## Question

I am modelling vapour-phase infiltration of trimethylaluminium into a polystyrene film. In my model the precursor dissolves, diffuses, and binds weakly and reversibly at a fixed density of sites. If I hold the precursor pressure and the exposure time fixed and change only the temperature, what activation energy should an Arrhenius plot of the infiltration depth give? Is there a temperature at which the depth is greatest? And does the weakness of the binding change the answer?

## Short answer

If the sites fill behind a sharp front and the dissolved precursor is dilute compared with the sites, the depth $s$ has the apparent activation energy

$$E_s=\frac{E_D+\Delta H_s}{2},$$

where $E_D$ is the activation energy of diffusion and $\Delta H_s$ the enthalpy of sorption, negative for exothermic sorption.

- For $E_D>-\Delta H_s$ the depth rises with temperature.
- For $E_D<-\Delta H_s$ it falls.
- For $E_D=-\Delta H_s$ it is stationary.

With constant energies the sign of $E_s$ is the same at every temperature, so there is no interior optimum. A maximum occurs where a temperature-dependent sum $E_D(T)+\Delta H_s(T)$ crosses from positive to negative on heating.

Weak binding matters through the site occupancy. If the sites at the surface are not nearly full, a further term enters $E_s$. With constant energies, that term can produce a minimum of the depth but no maximum.

## Conventions

The film occupies $x>0$ and starts empty. $C$ is the number concentration of mobile precursor, $N$ the density of sites, each holding one precursor molecule, and $D$ the diffusivity of the mobile species. Each run is isothermal. Henry's law sets the surface concentration, $C_s=S(T)\,p$, with $p$ the pressure of the dissolving species. The energies are local slopes, per mole:

$$E_D=RT^2\frac{d\ln D}{dT},\qquad \Delta H_s=RT^2\frac{d\ln S}{dT},\qquad E_s=RT^2\frac{d\ln s}{dT}.$$

Since $d(1/T)=-dT/T^2$, $E_s$ is $-R$ times the slope of $\ln s$ against $1/T$. I write $A(T)=E_D+\Delta H_s$ and $\varphi=C_s/N$.

Local slopes matter when the energies vary. If someone writes $D=D_\infty e^{-E(T)/RT}$ with constant $D_\infty$, the definition gives $E_D=E-T\,dE/dT$, and it is this $E_D$ that belongs in $A$.

## Derivation 1: solve the moving-front problem

Let every site be full for $x<s(t)$ and empty for $x>s(t)$. Mobile precursor diffuses through the filled zone and is consumed at the front:

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad C(0,t)=C_s,\qquad C(s,t)=0,$$

$$N\frac{ds}{dt}=-D\left.\frac{\partial C}{\partial x}\right|_{x=s}.$$

The last equation says that the flux arriving at the front equals the rate at which new sites are filled.

**The depth.** Try a front $s=2\lambda\sqrt{Dt}$ with constant $\lambda$, and

$$C=C_s\left[1-\frac{\operatorname{erf}\!\left(x/2\sqrt{Dt}\right)}{\operatorname{erf}\lambda}\right].$$

This satisfies the diffusion equation and both boundary values. The two sides of the front condition are

$$N\frac{ds}{dt}=N\lambda\sqrt{\frac{D}{t}},\qquad -D\left.\frac{\partial C}{\partial x}\right|_{s}=C_s\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\lambda^2}}{\operatorname{erf}\lambda}.$$

The time cancels, which confirms the trial form, and leaves

$$\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varphi.$$

The left side increases from zero without bound, so each $\varphi>0$ gives one $\lambda$.

**The activation energy.** At fixed $t$, $\ln s=\ln\lambda+\tfrac12\ln D+\text{constant}$. At fixed $p$ and $N$, temperature changes $\varphi$ through $S$ alone, so $RT^2\,d\ln\varphi/dT=\Delta H_s$. Hence

$$E_s=\frac{E_D}{2}+w\,\Delta H_s,\qquad w=\frac{d\ln\lambda}{d\ln\varphi}.$$

To find $w$, take the logarithm of the equation for $\lambda$ and differentiate:

$$\frac1w=\frac{d\ln\varphi}{d\ln\lambda}=1+2\lambda^2+\frac{2\lambda e^{-\lambda^2}}{\sqrt\pi\operatorname{erf}\lambda}=1+2\lambda^2+\frac{2\lambda^2}{\varphi}.$$

The last step used the equation for $\lambda$ once more.

Now let $\varphi\to0$. Since $\operatorname{erf}\lambda\to2\lambda/\sqrt\pi$, the equation for $\lambda$ becomes $2\lambda^2=\varphi$, and $1/w\to2$. Therefore

$$s=\sqrt{\frac{2DC_st}{N}},\qquad E_s=\frac{E_D+\Delta H_s}{2}.$$

**The optimum.** In this limit

$$\frac{d\ln s}{dT}=\frac{A(T)}{2RT^2}.$$

The depth is stationary at a temperature $T^*$ where $A(T^*)=0$. Differentiating again and using $A(T^*)=0$,

$$\left.\frac{d^2\ln s}{dT^2}\right|_{T^*}=\frac{1}{2RT^{*2}}\left.\frac{dA}{dT}\right|_{T^*}.$$

If $A$ crosses zero with negative slope, this is negative and $T^*$ is a maximum.

## Derivation 2: a moment balance, without the profile

This route solves no diffusion equation. It counts how far, in total, the precursor has been carried.

**The moment law.** Let $q(x,t)$ be the total concentration, mobile plus bound, and let $Q(x,t)=\int_x^\infty q\,dx'$ be the amount per area lying deeper than $x$. $Q$ grows by the flux through the plane at $x$:

$$\frac{\partial Q}{\partial t}=J=-D\frac{\partial C}{\partial x}.$$

The first moment of the total concentration is $M=\int_0^\infty xq\,dx=\int_0^\infty Q\,dx$, by integration by parts. With constant $D$ and no precursor far inside,

$$\frac{dM}{dt}=\int_0^\infty J\,dx=D\,[C(0,t)-C(\infty,t)]=DC_s.$$

As the film starts empty, $M=DC_st$. No relation between bound and mobile precursor was used.

**Bounds on the depth.** Suppose the sites are full down to $s$, with no precursor beyond. By the maximum principle for diffusion, $0\le C\le C_s$, so $N\le q\le N+C_s$ in the filled zone. Multiplying by $x$ and integrating from 0 to $s$ gives

$$\frac{Ns^2}{2}\le DC_st\le\frac{(N+C_s)s^2}{2},$$

and therefore

$$\frac{1}{1+\varphi}\,\frac{2DC_st}{N}\le s^2\le\frac{2DC_st}{N}.$$

**Two temperatures.** Compare runs at $T_1$ and $T_2$ with the same $p$, $N$ and $t$. Let $\varphi_m$ be the larger of the two values of $\varphi$. Each $\ln s^2$ lies below $\ln(2DC_st/N)$ by at most $\ln(1+\varphi_m)$, so

$$\left|\ln\frac{s_2}{s_1}-\frac12\ln\frac{D_2S_2}{D_1S_1}\right|\le\frac12\ln(1+\varphi_m).$$

The pressure has cancelled from the ratio $D_2S_2/D_1S_1$. Lowering $p$ at fixed $N$ therefore sends the right side to zero and leaves that ratio unchanged. In this dilute limit, the definitions of the energies give

$$\ln\frac{s_2}{s_1}=\frac12\int_{T_1}^{T_2}\frac{A(T)}{RT^2}\,dT.$$

For constant energies the integral is elementary:

$$\ln\frac{s_2}{s_1}=\frac{E_D+\Delta H_s}{2R}\left(\frac1{T_1}-\frac1{T_2}\right).$$

This is an Arrhenius law with activation energy $(E_D+\Delta H_s)/2$. For varying energies, letting $T_2\to T_1$ gives the same expression for the local value.

**The optimum.** Let $A>0$ below $T^*$ and $A<0$ above it. For any other temperature $T$ in the interval considered,

$$\ln\frac{s(T^*)}{s(T)}=\frac12\int_T^{T^*}\frac{A(T')}{RT'^2}\,dT'>0.$$

For $T<T^*$ the integrand is positive. For $T>T^*$ it is negative, but the integration runs backwards. So $T^*$ gives the greatest depth on the whole interval, and the slope of $A$ at the crossing is not needed.

## What weak, reversible binding changes

Let binding be in local equilibrium with a Langmuir isotherm,

$$b=N\frac{KC}{1+KC},\qquad \Delta H_b=RT^2\frac{d\ln K}{dT},$$

where $b$ is the bound concentration and $\Delta H_b<0$ for exothermic binding. The surface occupancy is $\theta=KC_s/(1+KC_s)$. As $KC_s\to\infty$ the isotherm becomes a step, which is the sharp front of both derivations. Reversibility alone thus does not exclude a sharp front; the size of $KC_s$ decides.

At finite $KC_s$ there is no sharp edge, so a depth must be defined. Let $L$ be the thickness of a uniform slab with the surface loading $C_s+N\theta$ and the same first moment as the real profile. The moment law still holds, and gives

$$L^2=\frac{2DC_st}{C_s+N\theta}.$$

When the mobile part of the surface loading is small, $C_s\ll N\theta$, this becomes

$$L^2=\frac{2Dt}{N}\left(C_s+\frac1K\right).$$

The two terms in the bracket have weights $\theta$ and $1-\theta$. Taking $RT^2\,d\ln L/dT$ gives

$$E_L=\frac12\left[E_D+\theta\,\Delta H_s-(1-\theta)\,\Delta H_b\right].$$

- **Nearly full sites,** $\theta\to1$: $E_L=(E_D+\Delta H_s)/2$, the sharp-front result.
- **Nearly empty sites,** $\theta\to0$: $E_L=(E_D-\Delta H_b)/2$. The sorption enthalpy has dropped out, and so has the pressure, since $L^2=2Dt/(NK)$. With exothermic binding and $E_D>0$, this depth rises with temperature.

**Why emptying sites give no maximum.** Take constant energies. As a function of $1/T$, $L^2$ is then a sum of two exponentials with positive coefficients, with activation energies $E_D+\Delta H_s$ and $E_D-\Delta H_b$. Such a sum is strictly convex unless both energies vanish. Any interior stationary point is therefore a minimum.

With $E_D>0$ and $\Delta H_b<0$, a minimum requires $E_D+\Delta H_s<0$. Setting $E_L=0$ places it at the temperature, if there is one, where

$$KC_s=\frac{E_D-\Delta H_b}{-\Delta H_s-E_D}.$$

On heating through this temperature, the depth first falls because the fall of $DC_s$ outweighs the growth of $D/K$. It then rises because the growth of $D/K$ outweighs the fall of $DC_s$.

## Numbers for a model film

All material parameters here are assumed; they describe a model film, not measured polystyrene. At 360 K take $D=$ 10⁻¹⁰ cm²/s, $C_s=$ 2 × 10¹⁹ cm⁻³ and $N=$ 10²¹ cm⁻³, with an exposure of 600 s. The dilute formula gives a depth of 490 nm, and the full equation for $\lambda$ gives 488 nm.

**Constant energies, full sites.** Both cases start from the same depth at 360 K.

| Assumed $E_D$ (kJ/mol) | Assumed $\Delta H_s$ (kJ/mol) | $E_s$ (kJ/mol) | Depth at 380 K (nm) |
|---|---|---|---|
| 70 | −40 | 15 | 638 |
| 40 | −50 | −5 | 449 |

The first depth rises and the second falls. For the first case, the finite-$\varphi$ formula of derivation 1 gives $w=$ 0.4967 and $E_s=$ 15.13 kJ/mol at 360 K.

**An interior maximum, full sites.** Let the sum fall linearly, $A=A_0-\gamma(T-T_0)$, with $T_0=$ 360 K and assumed values $A_0=$ 10 kJ/mol and $\gamma=$ 250 J/(mol K). The crossing and the depth follow from the integral in derivation 2:

$$T^*=T_0+\frac{A_0}{\gamma},\qquad \ln\frac{s(T)}{s(T_0)}=\frac{\gamma}{2R}\left[T^*\left(\frac1{T_0}-\frac1T\right)-\ln\frac{T}{T_0}\right].$$

The maximum lies at 400 K, where the dilute-limit depth is 1.09 times its value at $T_0$.

**A minimum from weak binding.** Take the second row of the table, and add an assumed $\Delta H_b=$ −20 kJ/mol and an assumed $KC_s=$ 20 at 360 K. The occupancy there is 0.952, and $E_L$ is −3.33 kJ/mol instead of −5 kJ/mol. The minimum requires $KC_s=$ 6, which the model reaches at 380 K. These values use the formula for a small mobile part; the ratio $C_s/(N\theta)$ is 0.0210 at 360 K.

Temperature is varied at fixed $p$, $t$ and $N$, and each depth, $s$ for full sites and $L$ for weak binding, is divided by its value at $T_0=$ 360 K. The linearly falling sum $A(T)$ gives a maximum at 400 K. The two curves with constant energies share $E_D=$ 40 kJ/mol and $\Delta H_s=$ −50 kJ/mol: with full sites the depth falls throughout, whereas with weak binding it passes through a shallow minimum at 380 K and then rises.

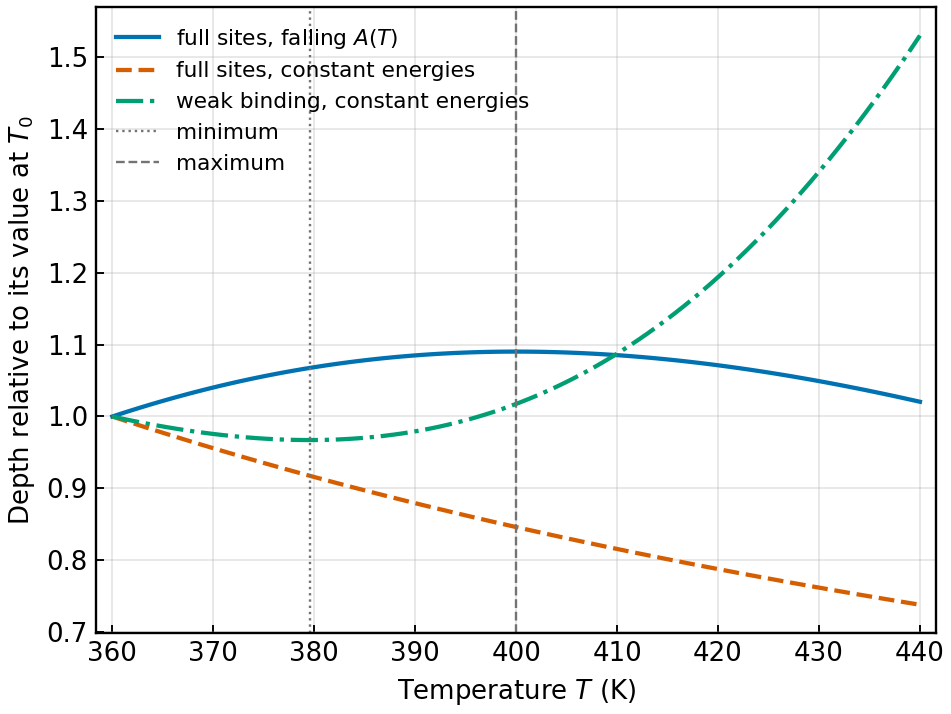

## Reading an Arrhenius plot

**Depth or rate.** In the dilute sharp-front limit, the time to reach a fixed depth $\ell$ is $N\ell^2/(2DC_s)$. Its reciprocal has activation energy $E_D+\Delta H_s$, twice that of the depth at fixed time.

**Fixed pressure.** If $p$ changes with temperature, $C_s=Sp$ adds a term:

$$E_s=\frac12\left[E_D+\Delta H_s+RT^2\frac{d\ln p}{dT}\right].$$

A plot made at varying pressure therefore does not give $(E_D+\Delta H_s)/2$.

**Separating the energies.** The sharp-front slope yields the sum $E_D+\Delta H_s$. Splitting it takes a second relation, such as the temperature dependence of $C_s$ at fixed $p$, which gives $\Delta H_s$ by itself.

## What each route assumes

**Both routes** assume:

- isothermal runs on an initially empty film, at the same $p$, $N$ and $t$;
- Henry's law at the surface, established at once and held throughout the run;
- a diffusivity independent of position, concentration and time within a run;
- sites that are full behind the front and empty ahead of it, which for reversible Langmuir binding means $KC_s\to\infty$;
- a front that has not reached the back of the film;
- $C_s/N\to0$ for the final formula.

**Derivation 1** also uses the local flux condition at the front and the explicit concentration profile. In return it gives $E_s$ at finite $C_s/N$. Its second-derivative test for the maximum needs $A$ to be differentiable at $T^*$, with negative slope.

**Derivation 2** replaces the profile by conservation of precursor and the bounds $0\le C\le C_s$. At finite $C_s/N$ it bounds the depth ratio between two temperatures but does not fix the local slope. Its test for the maximum needs the sign of $A$ on each side of $T^*$.

**The weak-binding extension** keeps the moment law but replaces full sites by local Langmuir equilibrium. It takes the film to be thick enough that no precursor reaches its back, uses the slab depth $L$, and assumes $C_s\ll N\theta$ in the formula for $E_L$. The conclusion that a stationary point is a minimum also assumes constant $E_D$, $\Delta H_s$ and $\Delta H_b$.